Dear colleague,

Six gate voltages, read on a rising and a falling ramp, determine the relaxation time of your single-electron box and separate it from the delay of your readout. Together with the temperature they also give the lever arm and the tunnel resistance. Here is the route from the readings to these parameters and their errors.

**The readings**

The gate voltage $V$ is ramped up or down at the speed $r$ = 10 V/s, starting in equilibrium far from the charge step. Let $p$ be the probability of one extra electron on the island. The table lists the voltages at which the record of $p$ passes three levels. The values are made up for this exercise and rounded as data are, and their errors are independent.

| level $p$ | rising, $V_\uparrow$ (µV) | falling, $V_\downarrow$ (µV) | standard error (µV) |
|---|---|---|---|
| 1/10 | 1782.8 | 1739.2 | $\sigma_t$ = 0.5 |
| 1/2 | 2166.4 | 2113.4 | $\sigma_c$ = 0.3 |
| 9/10 | 2540.6 | 2497.9 | $\sigma_t$ = 0.5 |

The electron temperature, given independently, is $T$ = 100 mK with a standard error $\sigma_T$ = 2 mK. I model the readout as a pure delay $\tau_d$ of unknown size. It adds $r\tau_d$ to each reading on the rising ramp and subtracts it on the falling one.

**The generator**

Take a normal-metal island joined to one lead by a tunnel junction of resistance $R_T$. The electrons on both sides form a bath in equilibrium at $T$, with constant densities of states and tunnelling amplitudes. Assume that the charging energy confines the island to the charge states $|0\rangle$ and $|1\rangle$ throughout the ramp. Then

$$H(t)=\varepsilon(t)\,|1\rangle\langle1|,\qquad \varepsilon=-e\alpha\,(V-V_0),$$

where $e>0$ is the elementary charge, $\alpha$ the lever arm and $V_0$ the degeneracy voltage. The coupling is $A^\dagger B+AB^\dagger$, with $A=|0\rangle\langle1|$ and a bath operator $B$ that moves an electron from the lead to the island.

To second order in the coupling, the rate of change of the density matrix $\rho$ is an integral over earlier times $t-s$, weighted with bath correlation functions. I take these to decay within $\tau_B=\hbar/k_BT$, and assume $\tau_B$ short against the relaxation time $T_1$ of the box. In that integral $A$ carries the phase $\hbar^{-1}\int_{t-s}^t\varepsilon\,dt'$, which differs from $\varepsilon(t)s/\hbar$ by $\dot\varepsilon s^2/2\hbar$ in magnitude. Under the premises

$$\tau_B\ll T_1,\qquad |\dot\varepsilon|\,\tau_B^2/\hbar\ll1, \tag{1}$$

we may therefore treat $A$ as an eigenoperator of the frozen Hamiltonian, $[H(t),A]=-\varepsilon(t)A$. Terms with two factors $A$ or two factors $A^\dagger$ vanish because $\langle BB\rangle=0$, so no further secular approximation is needed, even at $\varepsilon=0$. The result is the Davies form with instantaneous rates:

$$\dot\rho=\mathcal L(t)\rho=-\frac i\hbar[H',\rho]+\Gamma_+\mathcal D[A^\dagger]\rho+\Gamma_-\mathcal D[A]\rho .$$

Here $\mathcal D[A]\rho=A\rho A^\dagger-\tfrac12(A^\dagger A\rho+\rho A^\dagger A)$. The operator $H'$ includes the level shift and is diagonal in charge, so it drops out of the populations.

Introduce the thermal width $w$ and the scaled gate voltage $x$:

$$w=\frac{k_BT}{e\alpha},\qquad x=-\frac{\varepsilon}{k_BT}=\frac{V-V_0}{w}.$$

With the Fermi function $f$, the golden rule gives the rates for entering and leaving the island,

$$\Gamma_+=\frac1{e^2R_T}\int f(E)\,[1-f(E-\varepsilon)]\,dE=\frac{k_BT}{e^2R_T}\,\frac{x}{1-e^{-x}},\qquad \Gamma_-=e^{-x}\,\Gamma_+ .$$

The occupation obeys $\dot p=\Gamma_+(1-p)-\Gamma_-p=-(p-p_{\rm eq})/T_1$, where $1/T_1=\Gamma_++\Gamma_-$. Explicitly,

$$p_{\rm eq}=F(x)=\frac1{1+e^{-x}},\qquad T_1=\tau g(x),\qquad g(x)=\frac{\tanh(x/2)}{x/2},\qquad \tau=\frac{e^2R_T}{2k_BT}. \tag{2}$$

The even function $g$ falls from $g(0)=1$ as $|x|$ grows. The box thus relaxes most slowly at degeneracy, whereas the delay is the same at every voltage. This difference lets us separate them.

**The lag**

Suppose that the frozen generator has a unique steady state $\rho_{\rm ss}$ and that its other eigenvalues have negative real parts. Define the projector $\mathcal PX=\rho_{\rm ss}\operatorname{Tr}X$ and the pseudo-inverse

$$\mathcal L^+=-\int_0^\infty\left(e^{\mathcal Ls}-\mathcal P\right)ds,\qquad \mathcal L^+\mathcal L=\mathcal L\mathcal L^+=1-\mathcal P .$$

This is the group (Drazin) inverse. It returns traceless operators, so corrections built from it preserve the normalization of $\rho$.

The deviation $\chi=\rho-\rho_{\rm ss}$ is traceless and satisfies $\mathcal L\chi=\dot\rho_{\rm ss}+\dot\chi$. Applying $\mathcal L^+$ gives $\chi=\mathcal L^+\dot\rho_{\rm ss}+\mathcal L^+\dot\chi$. Once the initial transient has decayed, each time derivative brings one power of the sweep rate, and to first order

$$\rho=\rho_{\rm ss}+\mathcal L^+\dot\rho_{\rm ss}. \tag{3}$$

On the populations $(1-p,\,p)$ our generator is the matrix

$$\mathcal L=\begin{pmatrix}-\Gamma_+&\Gamma_-\\ \Gamma_+&-\Gamma_-\end{pmatrix}.$$

It multiplies the traceless vector $(-1,1)$ by $-1/T_1$, so $\mathcal L^+$ multiplies that vector by $-T_1$. Equation (3) becomes

$$p-p_{\rm eq}=-T_1\,\dot p_{\rm eq}. \tag{4}$$

To this order the box shows the equilibrium occupation of a time $T_1$ earlier.

Your readings are voltages at fixed $p$, so I now solve for the position of a crossing, and carry the expansion one order further. On the rising ramp the master equation reads

$$\eta\,g(x)\,\frac{dp}{dx}=F(x)-p,\qquad \eta=\frac{r\tau}{w}, \tag{5}$$

and on the falling ramp $\eta$ is replaced by $-\eta$. Label a level by $u=\ln[p/(1-p)]$, so that $p=F(u)$, and let it be crossed at $x=u+\delta(u)$. Since $dp/dx=F'(u)/(1+\delta')$, equation (5) turns into

$$[F(u+\delta)-F(u)]\,(1+\delta')=\eta\,g(u+\delta)\,F'(u).$$

For $\eta\ll1$ insert $\delta=\eta\delta_1+\eta^2\delta_2$ and use $F''/F'=1-2p$. The first order gives $\delta_1=g$, which restates (4). The second gives $\delta_2+\tfrac12(1-2p)g^2+gg'=gg'$, so $\delta_2=(p-\tfrac12)g^2$. Restoring volts and adding the delay, we have

$$V_{\uparrow,\downarrow}=V_0+wu\pm r\,[\tau g(u)+\tau_d]+\left(p-\tfrac12\right)\frac{[r\tau g(u)]^2}{w}, \tag{6}$$

with the upper sign for the rising ramp and a remainder of order $w\eta^3$.

**The inversion**

At each level form the midpoint $m=(V_\uparrow+V_\downarrow)/2$ and the half-gap $h=(V_\uparrow-V_\downarrow)/2$. Let $m_c,h_c$ be their values at $p=1/2$, and $m_t,h_t$ their averages over the two outer levels. Two more combinations complete the set:

$$D=\tfrac12\left[m(9/10)-m(1/10)\right],\qquad \Delta=h(9/10)-h(1/10).$$

The outer levels have $u=\pm u_1$ with $u_1=\ln9$, and there $g$ takes the value $g_1=4/(5\ln3)$ = 0.728. With $\kappa=\tfrac25g_1^2$, equation (6) says

$$h_c=r(\tau+\tau_d),\qquad h_t=r(g_1\tau+\tau_d),\qquad D=wu_1+\kappa\,\frac{(r\tau)^2}{w}, \tag{7}$$

together with $m_c=m_t=V_0$ and $\Delta=0$. The first two relations give the times,

$$\tau=\frac{h_c-h_t}{r(1-g_1)},\qquad \tau_d=\frac{h_t-g_1h_c}{r(1-g_1)}. \tag{8}$$

The third is a quadratic for $w$. The root that tends to $D/u_1$ for a slow ramp is

$$w=\frac{D+\sqrt{D^2-4u_1\kappa\,(r\tau)^2}}{2u_1}.$$

The table yields $h_c$ = 26.50 µV, $h_t$ = 21.575 µV and $D$ = 379.125 µV. From these, $\tau$ = 1.81 µs, $\tau_d$ = 0.84 µs and $w$ = 172.36 µV, so that the expansion parameter is $\eta$ = 0.105.

The plot below shows your three half-gaps against the level $u$, together with the curve $r[\tau g(u)+\tau_d]$ for the inferred times at $r$ = 10 V/s. The box contributes a peak at degeneracy, which stands on the constant $r\tau_d$ = 8.4 µV of the readout. A box without delay, matched to the central reading, would follow $h_c\,g(u)$ and pass 2.3 µV below the mean of the outer two.

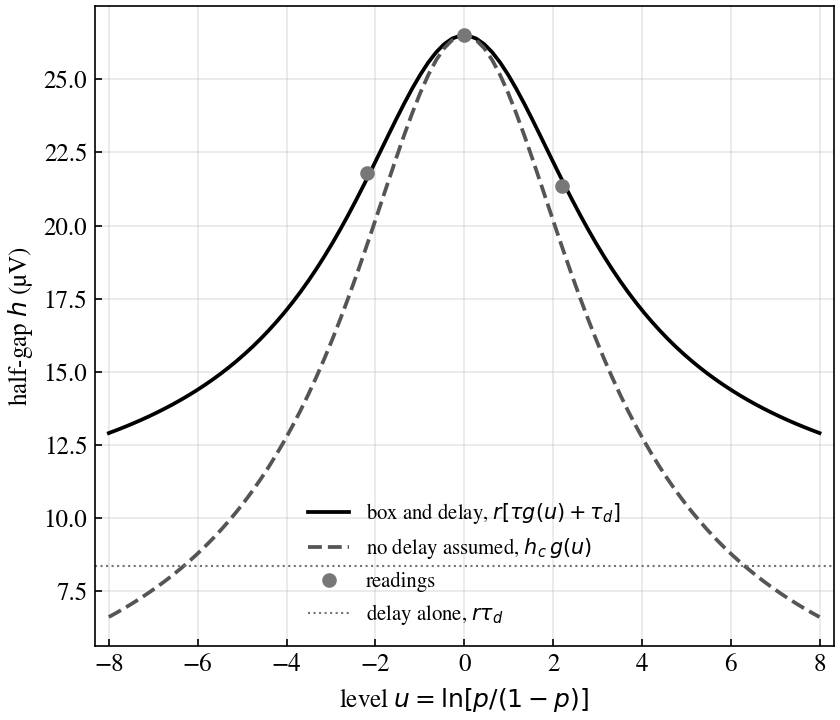

Multiplying $T$, $\alpha$ and $R_T$ by a common factor leaves $w$ and $\tau$ unchanged, and with them equation (5). No choice of ramp speed can therefore fix all three within this model. Your thermometer supplies the missing scale:

$$\alpha=\frac{k_BT}{ew},\qquad R_T=\frac{2k_BT\,\tau}{e^2}. \tag{9}$$

**How the errors carry through**

The combinations $m_c$ and $h_c$ are half the sum and half the difference of two readings of equal variance. The combinations $m_t$, $h_t$, $D$ and $\Delta$ weight four readings of equal variance with mutually orthogonal sign patterns. All six are therefore uncorrelated. The variance is $v_c=\sigma_c^2/2$ for $m_c$ and $h_c$, it is $v_t=\sigma_t^2/4$ for $m_t$, $h_t$ and $D$, and it is $\sigma_t^2$ for $\Delta$.

Six readings and four parameters leave two checks. We find $\Delta$ = -0.45 µV against a standard error of 0.5 µV, and $m_t-m_c$ = 0.225 µV against $\sqrt{v_c+v_t}$ = 0.33 µV. Both vanish within one standard error. For $V_0$ I take the mean of $m_c$ and $m_t$ with weights $1/v_c$ and $1/v_t$, whose variance is $(1/v_c+1/v_t)^{-1}$.

Equations (8) are linear in the half-gaps. With $Q=r^2(1-g_1)^2$ they give

$$\sigma_\tau^2=\frac{v_c+v_t}{Q},\qquad \sigma_{\tau_d}^2=\frac{g_1^2v_c+v_t}{Q},\qquad \operatorname{cov}(\tau,\tau_d)=-\frac{g_1v_c+v_t}{Q}.$$

The factor $1/(1-g_1)$ = 3.68 amplifies the errors because $\tau$ is inferred from the variation of the lag across the step. The correlation coefficient of the two times is -0.989. Their sum $h_c/r$ is known to 0.021 µs, better than either of them.

Differentiating the last relation in (7) gives $(u_1-\kappa\eta^2)\,dw=dD-2\kappa\eta r\,d\tau$. As $D$ and $\tau$ are uncorrelated, linear propagation yields

$$\sigma_w=\frac{\sqrt{v_t+(2\kappa\eta r\sigma_\tau)^2}}{u_1-\kappa\eta^2}.$$

Finally, the logarithmic differentials of (9) give

$$\frac{\sigma_\alpha^2}{\alpha^2}=\frac{\sigma_T^2}{T^2}+\frac{\sigma_w^2}{w^2},\qquad \frac{\sigma_R^2}{R_T^2}=\frac{\sigma_T^2}{T^2}+\frac{\sigma_\tau^2}{\tau^2}.$$

| parameter | inferred value | standard error |
|---|---|---|
| $V_0$ (µV) | 2139.99 | 0.16 |
| $w$ (µV) | 172.36 | 0.12 |
| $\tau$ (µs) | 1.81 | 0.12 |
| $\tau_d$ (µs) | 0.84 | 0.11 |
| $\alpha$ | 0.0500 | 0.0010 |
| $R_T$ (Ω) | 1.95 × 10⁸ | 1.4 × 10⁷ |

The thermometer dominates the error of $\alpha$, and the half-gaps dominate that of $R_T$. The delay lies 7.8 standard errors from zero. Had we assigned the whole central half-gap to the box, $R_T$ would have come out too large by a factor of 1.46.

The truncation of (6) adds a systematic error. An integrating factor solves (5) on the rising ramp without expansion:

$$p(x)=F(x)-\int_{-\infty}^x F'(y)\,\exp\left[-\frac1\eta\int_y^x\frac{dz}{g(z)}\right]dy. \tag{10}$$

I evaluate (10) with the inferred $\eta$ at the three crossings predicted to second order, and correct each position by one Newton step with the slope from (5). In order of increasing level, the crossings move by 0.019, -0.049 and 0.021 µV. The falling ramp follows from the symmetry $x\to-x$, $p\to1-p$. Hence $h_c$ moves by the middle number and $h_t$ by the mean of the outer two. By (8), the truncation makes our $\tau$ too low by 0.025 µs, less than a third of its standard error.

**Freeze-out on a fast ramp**

Define the sweep time as the time separating a gate voltage from degeneracy, $|V-V_0|/r=|x|\tau/\eta$. The relaxation time exceeds it in the window $|x|<\hat x$, where $\hat x=\eta g(\hat x)$. For $\eta\ll1$ this window has $\hat x\approx\eta$ and is narrow against the thermal step. For $\eta\gg1$ we have $g\approx2/|x|$ at its edge, so $\hat x\approx\sqrt{2\eta}$ and the window contains the whole step.

To solve this case put $x=\sqrt\eta\,\xi$ and let $\eta\to\infty$. Then $F$ becomes the unit step $\theta(\xi)$, and (5) becomes $dp/d\xi=\tfrac12|\xi|\,[\theta(\xi)-p]$. The box stays empty up to degeneracy, and beyond it

$$1-p=e^{-x^2/4\eta}=e^{-x^2/2\hat x^2}.$$

The charge is frozen on the scale of the window: at $x=\hat x$ the box is still empty with probability $e^{-1/2}$, although in equilibrium it would be full. The level $p=1/2$ is crossed at $x=2\sqrt{\eta\ln2}$. At a fast speed $r_f$ the central half-gap is therefore

$$h_f=K+r_f\tau_d,\qquad K=2\sqrt{r_fw\tau\ln2}. \tag{11}$$

Since $w\tau=eR_T/2\alpha$, the displacement $K$ is independent of temperature.

For $r_f$ = 10000 V/s the inferred parameters give $\eta$ = 105, $K$ = 2.94 mV and $r_f\tau_d$ = 8.4 mV. At the crossing predicted by the limiting form, the full solution (10) gives $p$ = 0.508. The premises (1) hold there, with $\tau_B/T_1$ = 3.6 × 10⁻⁴ and $|\dot\varepsilon|\tau_B^2/\hbar=r_f\tau_B/w$ = 0.0044. Both ratios are smaller still at the crossings of the slow ramp.

One reading at this speed would sharpen $\tau$, because the box contributes to (11) as $\sqrt{r_f}$ and the delay as $r_f$. Substitute $\tau_d=h_c/r-\tau$ into (11) and differentiate at fixed $w$:

$$d\tau=\frac{(r_f/r)\,dh_c-dh_f}{r_f-K/2\tau},\qquad \sigma_\tau=\frac{\sqrt{(r_f/r)^2v_c+\sigma_f^2}}{r_f-K/2\tau}.$$

With an assumed independent error $\sigma_f$ = 20 µV in $h_f$, the statistical error of $\tau$ would fall from 0.12 µs to 0.023 µs.

With best wishes